# Is there a small model that gives the Bohart–Adams breakthrough curve exactly?

**Question.** I have a dry bed of copper-impregnated carbon that takes phosphine out of nitrogen. For irreversible uptake at the rate

$$\frac{\partial q}{\partial t}=k\,c\,(q_b-q)$$

the outlet concentration is given as

$$\frac{c}{c_0}=\frac{e^{T}}{e^{T}+e^{N}-1},\qquad N=\frac{k q_b L}{u},\qquad T=k c_0 t,$$

with $t$ counted from the arrival of the gas at the outlet. I tried to get this from a toy bed of two well-mixed cells in series. For a fresh bed that gives $(1+N/2)^{-2}$, while the formula gives $e^{-N}$. Is there a toy bed with a few variables that gives the formula exactly, or do I need the full partial differential equations?

---

**Answer.** One variable is enough. Use a slab with plug flow instead of a well-mixed cell, and let the variable be the slab's total free capacity. Two such slabs in series then show how the formula builds up with bed length.

## Conventions and premises

- $c$ is moles of phosphine per volume of gas, and $q$ is moles taken up per volume of bed. The capacity $q_b$ is also per volume of bed.
- $u$ is the superficial velocity, that is, gas flow divided by the empty cross-section. With the velocity $w=u/\varepsilon$ inside the pores, where $\varepsilon$ is the void fraction, $N$ reads $kq_bL/(\varepsilon w)$.
- The flow is plug flow without axial dispersion, $u$ and $k$ are constant, the bed starts without phosphine, and the inlet is held at $c_0$ from $t=0$.

The mass balance is

$$\varepsilon\frac{\partial c}{\partial t}+u\frac{\partial c}{\partial z}=-\frac{\partial q}{\partial t}.$$

Now count time at each depth from the arrival of the gas there, $\tau=t-\varepsilon z/u$. The storage term in the pores cancels, and at fixed $\tau$

$$u\frac{\partial c}{\partial z}=-\frac{\partial q}{\partial \tau}=-k\,c\,(q_b-q).$$

From here on $T=kc_0\tau$ and $x=c/c_0$.

## One slab, one variable

Give the slab a dimensionless free capacity

$$v=\frac{k}{u}\int_{\text{slab}}(q_b-q)\,dz ,$$

taken at fixed $\tau$. A fresh slab has $v=N$.

**Transmission.** Dividing the balance by $uc$ and integrating over the slab gives

$$x_{\text{out}}=x_{\text{in}}\,e^{-v}.$$

**Filling.** Differentiating $v$ and using the balance once more gives

$$\frac{dv}{dT}=-(x_{\text{in}}-x_{\text{out}})=-x_{\text{in}}\left(1-e^{-v}\right).$$

The distribution of filled sites inside the slab has dropped out. This is a closed equation for one number, and no averaging assumption went into it.

Multiply by $e^{v}$:

$$\frac{d}{dT}\left(e^{v}-1\right)=-x_{\text{in}}\left(e^{v}-1\right).$$

So $e^v-1$ decays exponentially with the dose that has entered the slab. For a first slab with $x_{\text{in}}=1$ and $v_1(0)=N_1$,

$$e^{v_1}=1+\left(e^{N_1}-1\right)e^{-T},\qquad x_1=e^{-v_1}=\frac{e^{T}}{e^{T}+e^{N_1}-1}.$$

That is the formula you quote, from a model with a single degree of freedom.

## Two slabs, two variables

Feed the outlet of slab 1 into a second fresh slab with $v_2(0)=N_2$. The dose that enters slab 2 is

$$S=\int_0^T x_1\,dT'=\ln\frac{e^{T}+e^{N_1}-1}{e^{N_1}} .$$

The same decay law then gives

$$e^{v_2}=1+\left(e^{N_2}-1\right)e^{-S}
=\frac{e^{T}+e^{N_1+N_2}-1}{e^{T}+e^{N_1}-1}.$$

The outlet of the pair is $x_2=x_1e^{-v_2}$. The denominator of $x_1$ cancels:

$$x_2=\frac{e^{T}}{e^{T}+e^{N_1+N_2}-1}.$$

Two slabs in series act at the outlet as one slab with $N=N_1+N_2$. The result is symmetric in $N_1$ and $N_2$, so exchanging two fresh slabs leaves the final outlet curve unchanged.

## Numbers for a phosphine bed

Take a model bed with these conditions:

- inlet: 0.1 % phosphine by mole in nitrogen, at 300 K and 100 kPa
- superficial velocity: 0.05 m/s
- slab lengths: 0.3 m for the first and 0.2 m for the second
- assumed capacity: $q_b=$ 500 mol/m³ of bed
- assumed rate constant: $k=$ 0.004 m³/(mol s)
- assumed void fraction: $\varepsilon=$ 0.4

The ideal-gas law gives $c_0=$ 0.0401 mol/m³. The slabs have $N_1=$ 12 and $N_2=$ 8, so the whole bed has $N=$ 20. The numerical results for this bed rest on the assumed values.

In the table, time is counted at each outlet from the arrival of the gas there. The column "two slabs" is $e^{-(v_1+v_2)}$, and the column "formula" is the general expression with $N=N_1+N_2$.

| Time (h) | $T$ | $x_1$ | $v_1$ | $v_2$ | two slabs | formula |
|---|---|---|---|---|---|---|
| 16 | 9.24 | 0.0594 | 2.82 | 7.94 | 2.12 × 10⁻⁵ | 2.12 × 10⁻⁵ |
| 24 | 13.9 | 0.865 | 0.145 | 6.00 | 0.00214 | 0.00214 |
| 32 | 18.5 | 0.998 | 0.00154 | 1.72 | 0.179 | 0.179 |

The last two columns agree because they are the same function, as the algebra above shows.

Slab 2 keeps most of its free capacity until slab 1 is nearly full, while the sum $v_1+v_2$ falls almost along a straight line until the whole bed is nearly full. The curves show the free capacities against time, counted as in the table, for $N_1=$ 12, $N_2=$ 8, $k=$ 0.004 m³/(mol s) and $c_0=$ 0.0401 mol/m³.

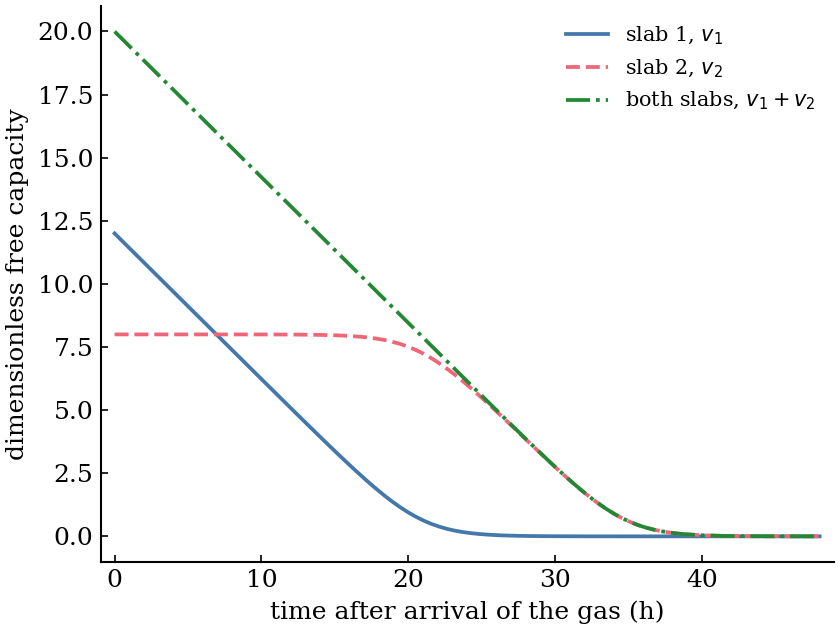

## Back to the general statement

The slab boundary can sit at any depth. Put it at depth $z$ and write $n=kq_bz/u$. The one-slab result then gives the whole concentration field:

$$x(n,T)=\frac{e^{T}}{e^{T}+e^{n}-1}.$$

For uniform $q_b$, the fraction of free sites at that depth follows from the attenuation per unit $n$:

$$y=1-\frac{q}{q_b}=-\frac{\partial \ln x}{\partial n}=\frac{e^{n}}{e^{T}+e^{n}-1}.$$

Differentiation confirms both local equations,

$$\frac{\partial x}{\partial n}=-xy,\qquad \frac{\partial y}{\partial T}=-xy,$$

with $x(0,T)=1$ and $y(n,0)=1$. So the slab model and the partial differential equations have the same solution, and setting $z=L$ returns the outlet curve.

The outlet curve agrees with the overall mass balance. The phosphine retained over an unlimited run is, in the same units,

$$\int_0^\infty(1-x)\,dT=\Big[-\ln\!\big(1+(e^N-1)e^{-T}\big)\Big]_0^\infty=N,$$

which is the full capacity of the bed.

The slab derivation also covers uneven impregnation. If $q_b$ varies with depth, the initial free capacity is $N=(k/u)\int_0^L q_b\,dz$, and the outlet curve keeps its form with this $N$.

## Why the well-mixed cells miss it

In a well-mixed cell the sites see the outlet concentration of the cell. With gas storage left out, the balance for one of $m$ equal fresh cells is

$$u(c_{\text{in}}-c_{\text{out}})=k\,c_{\text{out}}\,q_b\,L/m ,$$

so $m$ cells transmit $(1+N/m)^{-m}$. Since $\ln(1+a)<a$ for $a>0$, this is larger than $e^{-N}$ for every finite $m$, and it tends to $e^{-N}$ as $m\to\infty$.

For the bed above, your two cells would transmit 0.00826 of the inlet when fresh. The plug-flow bed transmits 2.06 × 10⁻⁹.

## What the one variable tells you about change-out

Suppose the bed is to be changed when the outlet reaches a fraction $x_b$ of the inlet, with $e^{-N}<x_b<1/2$. Solving the outlet formula for $T$ gives

$$T_b=\ln\frac{x_b\,(e^{N}-1)}{1-x_b}.$$

For $x_b=$ 0.01 % the model bed reaches $T_b=$ 10.8, which is 18.7 h after arrival. The arrival itself takes $\varepsilon L/u=$ 4 s, less than a thousandth of that time. The phosphine fed from arrival to change-out, $uc_0\tau_b$ per cross-section, is 53.9 % of the capacity $q_bL$.

The free capacity left at that moment needs no new calculation. From $x_b=e^{-v}$ for the whole bed,

$$v_b=\ln\frac{1}{x_b},\qquad L_{\text{free}}=\frac{u}{k q_b}\ln\frac{1}{x_b}.$$

Here $L_{\text{free}}$ is the length of fresh bed that would hold the same free capacity. It does not depend on $L$. For the model bed it is 0.230 m out of 0.500 m.

The two slabs show where it sits: slab 1 still has 12.3 % of its capacity free, and slab 2 has 96.7 %.

Doubling the bed length at the same flow replaces $N$ by $2N$, and

$$T_b(2N)=T_b(N)+\ln\!\left(e^{N}+1\right).$$

The added term exceeds $N$, and $T_b(N)<N$ because $x_b<1/2$. Doubling the length therefore more than doubles the run time. For the model bed the factor is 2.85.